\section*{Closure of the selectivity window in a model with one mask site}

\textbf{Lecturer:} Take a silicon seed and a Si$_3$N$_4$ mask under dichlorosilane, SiH$_2$Cl$_2$, and HCl at a fixed temperature. There are two controls: the flux $\Phi>0$ of dichlorosilane molecules striking unit area, and the HCl pressure $P\ge 0$ at the surface. Both are constant in time and can be set independently, and any HCl released by the surface reactions is counted in $P$. We want the seed to grow while the mask stays nearly free of silicon. The set of pressures $P$ that achieve both at a given flux is the selectivity window, and we ask whether it closes as the flux rises.

\textbf{Student:} Why should it close at all? If more silicon lands on the mask, I can add more HCl to take it off.

\textbf{Lecturer:} HCl also etches the seed, so we need a rate law for each surface. Let both have $N$ equivalent, independent sites per unit area, and let no silicon migrate between them. One site then represents the mask, and one atomic column represents the seed.

The mask site has two states, empty or occupied by one silicon adatom. A molecule striking the empty site leaves an adatom with probability $s_m$, and one striking the occupied site leaves nothing. The adatom is lost at the rate $1/\tau$ through a channel independent of HCl, and it is etched at the rate $kP$. All coefficients are positive constants. The filling and emptying rates are
\begin{equation}
a=\frac{s_m\Phi}{N},\qquad b=\frac{1}{\tau}+kP .
\label{eq:rates}
\end{equation}
The probability $\theta$ that the site is occupied, which is also the mean coverage of the mask, obeys
\begin{equation}
\frac{d}{dt}\begin{pmatrix}1-\theta\\ \theta\end{pmatrix}
=\begin{pmatrix}-a&b\\ a&-b\end{pmatrix}
\begin{pmatrix}1-\theta\\ \theta\end{pmatrix}.
\label{eq:master}
\end{equation}
The matrix has the eigenvalues $0$ and $-(a+b)$. For a mask that is clean at $t=0$,
\begin{equation}
\theta(t)=\theta_\infty\bigl[1-\exp(-(a+b)t)\bigr],\qquad
\theta_\infty=\frac{a}{a+b},
\label{eq:theta}
\end{equation}
so the coverage rises monotonically towards $\theta_\infty$.

\textbf{Student:} You let the mask site fill up. Why does the seed not fill up in the same way?

\textbf{Lecturer:} On the seed we take each added atom to offer a new site of the same kind. The column gains a layer at the rate $u_+=s_s\Phi/N$ and loses one at the rate $u_-=eP/N$. Here $s_s$ is the incorporation probability on the seed and $e$ is an etch coefficient, the number of atoms removed per unit area, time and HCl pressure. The seed is taken to be thick enough that etching does not exhaust it. The probability $w_j$ that the column has gained $j$ layers, with $j$ any integer, obeys
\begin{equation}
\frac{dw_j}{dt}=u_+w_{j-1}+u_-w_{j+1}-(u_++u_-)w_j .
\end{equation}
Multiplying by $j$ and summing gives $d\langle j\rangle/dt=u_+-u_-$. The net number of atoms added per unit area and time is therefore
\begin{equation}
G=N(u_+-u_-)=s_s\Phi-eP .
\label{eq:growth}
\end{equation}

\textbf{Student:} A single site cannot hold a nucleus of several atoms. How can it tell us that selectivity is lost?

\textbf{Lecturer:} It does so through a criterion that we adopt as a premise. Since the sites are independent, two given neighbours are both occupied with probability $\theta^2$. A ceiling on the probability of such a pair is thus equivalent to a ceiling $\theta_c$ on the coverage. We take $0<\theta_c<1$, independent of $\Phi$ and $P$, and call a setting selective when
\begin{equation}
\theta_\infty<\theta_c\qquad\text{and}\qquad G>0 .
\label{eq:criterion}
\end{equation}
By \eqref{eq:theta}, the first condition keeps the coverage below the ceiling for a run of any length.

\subsection*{The two edges of the window}

\textbf{Lecturer:} The mask condition $a/(a+b)<\theta_c$ rearranges to $a(1-\theta_c)/\theta_c<b$. With the rates \eqref{eq:rates} it reads
\begin{equation}
\frac{s_m\Phi}{n_c}<\frac{1}{\tau}+kP,\qquad
n_c\equiv\frac{N\theta_c}{1-\theta_c}.
\label{eq:mask}
\end{equation}
This bounds $P$ from below, while \eqref{eq:growth} bounds it from above. The window consists of the pressures $P\ge0$ with $P_-<P<P_+$, where
\begin{equation}
P_-=\frac{1}{k}\left(\frac{s_m\Phi}{n_c}-\frac{1}{\tau}\right),\qquad
P_+=\frac{s_s\Phi}{e}.
\label{eq:edges}
\end{equation}
Below the flux $\Phi_0=n_c/(s_m\tau)$ the edge $P_-$ is negative, and growth is selective even without HCl. Because $P_+$ is positive, the window is nonempty if and only if $P_+>P_-$. Subtraction gives
\begin{equation}
P_+-P_-=\frac{1}{k}\left(\frac{1}{\tau}-D\Phi\right),\qquad
D\equiv\frac{s_m}{n_c}-\frac{ks_s}{e}.
\label{eq:width}
\end{equation}
If $D>0$, a window therefore exists if and only if
\begin{equation}
\Phi<\Phi_c=\frac{1/\tau}{s_m/n_c-ks_s/e}.
\label{eq:closure}
\end{equation}
If $D\le0$, the difference \eqref{eq:width} is at least $1/(k\tau)$ at every flux, and the window never closes.

\textbf{Student:} I distrust that. Suppose I have a selective setting and double both $\Phi$ and $P$. Deposition and etching both double, on both surfaces. What can have changed?

\textbf{Lecturer:} On the seed $G$ doubles and keeps its sign. On the mask $a$ doubles, but $b$ less than doubles, because $1/\tau$ stays fixed. The ratio $a/b$ rises, and the coverage rises with it.

To see how far it rises, use the pressure $P_+$ at which the seed just stops growing. At a given flux, $\theta_\infty$ falls as $P$ rises, so the steady coverage $\theta_+$ at $P_+$ is the greatest lower bound of $\theta_\infty$ over the HCl pressures that give $G>0$ at that flux. It satisfies
\begin{equation}
\frac{\theta_+}{1-\theta_+}=\frac{s_m\Phi/N}{1/\tau+ks_s\Phi/e}.
\label{eq:best}
\end{equation}
The right side increases monotonically with $\Phi$, so $\theta_+$ climbs from zero towards
\begin{equation}
\theta_{\mathrm{lim}}=\frac{s_me}{s_me+Nks_s}.
\label{eq:limit}
\end{equation}
This limit does not contain $\tau$: at high flux the fixed loss channel removes a vanishing share of the adatoms. The inequality $\theta_{\mathrm{lim}}>\theta_c$ is the same as $D>0$. When it holds, $\theta_+$ crosses the ceiling at $\Phi_c$.

\textbf{Student:} There are many coefficients here. Does the shape of the window really depend on all of them separately?

\textbf{Lecturer:} It depends on one combination. Put $x=\Phi/\Phi_0$ and $y=k\tau P\ge0$. The window and its closure become
\begin{equation}
x-1<y<rx,\qquad r=\frac{ks_sn_c}{es_m},\qquad
\Phi_c=\frac{\Phi_0}{1-r}\quad(r<1).
\label{eq:scaled}
\end{equation}
The edges are straight lines of slopes $1$ and $r$, and $D=(1-r)s_m/n_c$. For $r<1$ the lines meet at a positive flux, for $r=1$ they are parallel, and for $r>1$ they move apart. The lifetime $\tau$ sets the scale of the closing flux, but $r$ decides whether there is one.

\subsection*{Comparison with the general statement}

\textbf{Student:} Your site refuses arrivals when it is occupied. Could the closure be an artefact of that rule?

\textbf{Lecturer:} Drop the rule and the sites with it. The general statement concerns an adatom density $n$ with supply $s_m\Phi$, loss rate $1/\tau+kP$ per adatom and a tolerated density $n_c$:
\begin{equation}
\frac{dn}{dt}=s_m\Phi-\left(\frac{1}{\tau}+kP\right)n,\qquad
n_\infty=\frac{s_m\Phi}{1/\tau+kP}<n_c .
\label{eq:general}
\end{equation}
The seed still follows \eqref{eq:growth}. The inequality in \eqref{eq:general} is the inequality in \eqref{eq:mask}, so the edges \eqref{eq:edges} and the closing flux \eqref{eq:closure} follow unchanged. The two descriptions are linked by $n_\infty=Na/b=N\theta_\infty/(1-\theta_\infty)$, which increases monotonically with $\theta_\infty$ and maps one ceiling onto the other. No expansion in small coverage is involved.

\textbf{Student:} But the actual density on your mask at the ceiling is $N\theta_c$, which is smaller than your $n_c$. What if I put that density into the general formula?

\textbf{Lecturer:} You then compare the two models at equal adatom density, and the difference isolates the effect of blocking. Since $s_m/(N\theta_c)=s_m/n_c+s_m/N$, your choice replaces $D$ by $D+s_m/N$. For $r<1$ your closing flux $\Phi_c'$ obeys
\begin{equation}
\frac{\Phi_c}{\Phi_c'}=1+\frac{\tau s_m\Phi_c}{N}
=1+\frac{\theta_c}{(1-\theta_c)(1-r)} .
\label{eq:blocking}
\end{equation}
Blocking thus postpones the closure, because it reduces the supply to the mask. The relative shift is small when $\theta_c/(1-\theta_c)$ is small compared with $1-r$.

\subsection*{Numbers}

\textbf{Student:} The closing flux could still be enormous. What pressures does it correspond to?

\textbf{Lecturer:} Take a temperature of $750\,^\circ$C, so that $T=1023$ K, and a dichlorosilane mass $m=101.0$ amu. For an ideal gas with a Maxwell distribution at the surface temperature, the Hertz--Knudsen formula relates the flux to the dichlorosilane partial pressure $p$:
\begin{equation}
\Phi=\frac{p}{\sqrt{2\pi m k_BT}},
\label{eq:flux}
\end{equation}
where $k_B$ is Boltzmann's constant. All the surface parameters are assumed, so the results belong to the model and are not measured properties of silicon or its nitride. We assume $N=1 \times 10^{15}$ cm$^{-2}$. For the seed we assume $s_s=1 \times 10^{-4}$ and $e=2 \times 10^{13}$ cm$^{-2}$\,s$^{-1}$\,Pa$^{-1}$. For the mask we assume $s_m=1 \times 10^{-6}$, $\tau=2$ s, $k=0.01$ Pa$^{-1}$\,s$^{-1}$ and $\theta_c=0.01$.

These give $n_c=1.01 \times 10^{13}$ cm$^{-2}$ and $r=0.505$, which is below one, so the window closes. HCl becomes necessary at $\Phi_0=5.05 \times 10^{18}$ cm$^{-2}$\,s$^{-1}$, or $p=6.16$ Pa. The edges meet at
\begin{equation}
\Phi_c=1.02 \times 10^{19}\ \mathrm{cm^{-2}\,s^{-1}},\qquad
p=12.4\ \mathrm{Pa},\qquad
P=51.0\ \mathrm{Pa}.
\end{equation}
By \eqref{eq:blocking}, this flux exceeds $\Phi_c'$ by $2.04$\,\%. Equations \eqref{eq:edges}, \eqref{eq:best} and \eqref{eq:flux} give the following values at four dichlorosilane pressures.

\begin{center}
\begin{tabular}{cccccl}
\hline
$p$ (Pa) & $\Phi$ (cm$^{-2}$\,s$^{-1}$) & $P_-$ (Pa) & $P_+$ (Pa) & $\theta_+$ (\%) & window\\
\hline
$4$ & $3.28 \times 10^{18}$ & $-17.5$ & $16.4$ & $0.491$ & open, includes $P=0$\\
$8$ & $6.56 \times 10^{18}$ & $14.9$ & $32.8$ & $0.786$ & open, needs HCl\\
$12$ & $9.84 \times 10^{18}$ & $47.4$ & $49.2$ & $0.982$ & open, narrower\\
$20$ & $1.64 \times 10^{19}$ & $112$ & $82.0$ & $1.23$ & closed\\
\hline
\end{tabular}
\end{center}

In the last row, any HCl pressure that keeps the steady coverage below the ceiling etches the seed. At still higher flux $\theta_+$ approaches $\theta_{\mathrm{lim}}=1.96$\,\%.

\textbf{Student:} And what would keep that last row open?

\textbf{Lecturer:} Any change that makes $r\ge1$ keeps it open, along with all higher fluxes. With the other parameters fixed, this requires $k\ge es_m/(s_sn_c)=0.0198$ Pa$^{-1}$\,s$^{-1}$. For an assumed $k=0.03$ Pa$^{-1}$\,s$^{-1}$ we find $r=1.52$ and $\theta_{\mathrm{lim}}=0.662$\,\%, below the ceiling. The window at $p=20$ Pa then runs from $37.4$ to $82.0$ Pa.

Raising $k$ lowers the slope of $P_-$ in \eqref{eq:edges} and leaves $P_+$ unchanged, as the figure shows by plotting the edges of the window against $p$ for both values of $k$, with the other parameters fixed. The lower edge, the larger of $0$ and $P_-$, leaves zero at $p=6.16$ Pa in both cases. For $k=0.01$ Pa$^{-1}$\,s$^{-1}$ ($r<1$) it crosses $P_+$ at $p=12.4$ Pa and closes the window, whereas for $k=0.03$ Pa$^{-1}$\,s$^{-1}$ ($r>1$) it stays below $P_+$ and the window keeps widening.

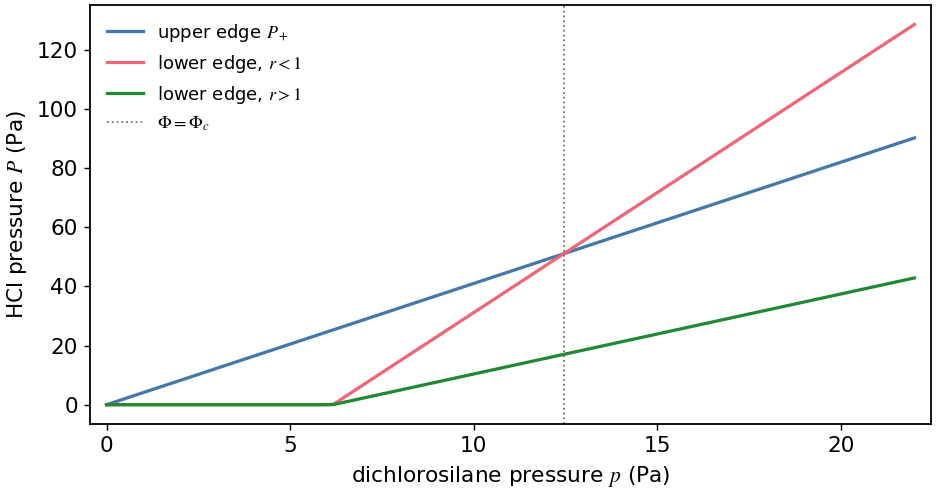

\subsection*{Growth rate and run time}

\textbf{Student:} Return to the original $k$. If I want fast selective growth, should I not work just below $\Phi_c$?

\textbf{Lecturer:} No, because the HCl needed there cancels nearly all the deposition on the seed. Write \eqref{eq:growth} as $G=e(P_+-P)$ and lower $P$ to the bottom of the window, which is the larger of $0$ and $P_-$. The least upper bound of the selective growth rate is
\begin{equation}
G_{\sup}=
\begin{cases}
s_s\Phi, & \Phi\le\Phi_0,\\[4pt]
\dfrac{e}{k}\left(\dfrac{1}{\tau}-D\Phi\right), & \Phi>\Phi_0\ \text{with the window open}.
\end{cases}
\label{eq:gsup}
\end{equation}
For $D>0$ it rises to $s_s\Phi_0$ at $\Phi_0$ and then falls linearly to zero at $\Phi_c$. In our example the peak of $G_{\sup}/N$ is $0.505$ layers per second, whereas the third row of the table has $0.0361$ layers per second. So for $r<1$, HCl extends the range of selective fluxes by the factor $1/(1-r)$ without raising the peak growth rate. For $r>1$ we have $D<0$, and \eqref{eq:gsup} grows without bound as the flux increases.

\textbf{Student:} Your criterion uses the steady coverage, yet the mask starts clean. Can I not work above $\Phi_c$ and stop early?

\textbf{Lecturer:} You can, for a limited time. Above $\Phi_c$, every setting with $G>0$ has $P<P_+<P_-$ and hence $\theta_\infty>\theta_c$. By \eqref{eq:theta} the coverage reaches the ceiling at
\begin{equation}
t_\times=\frac{1}{a+b}\ln\frac{\theta_\infty}{\theta_\infty-\theta_c},
\label{eq:time}
\end{equation}
and by then the seed has gained $Gt_\times/N$ layers on average. In the last row of the table, with $P=P_+/2=41.0$ Pa, the steady coverage is $1.77$\,\%. The ceiling is reached after $0.899$ s, with a mean gain of $0.737$ layers.

\textbf{Student:} Then the closure is a statement about continuous growth of unlimited duration.

\textbf{Lecturer:} Yes, under constant and independent $\Phi$ and $P$, the linear rate laws \eqref{eq:rates} and \eqref{eq:growth} with constant coefficients, and a fixed ceiling on the mask. With these premises the two-state site and the density balance \eqref{eq:general} give the same result. If $s_m/n_c>ks_s/e$, the HCl pressure that the mask needs rises faster with flux than the pressure that the seed can bear, and the window closes at the flux \eqref{eq:closure}. Otherwise it stays open at every flux.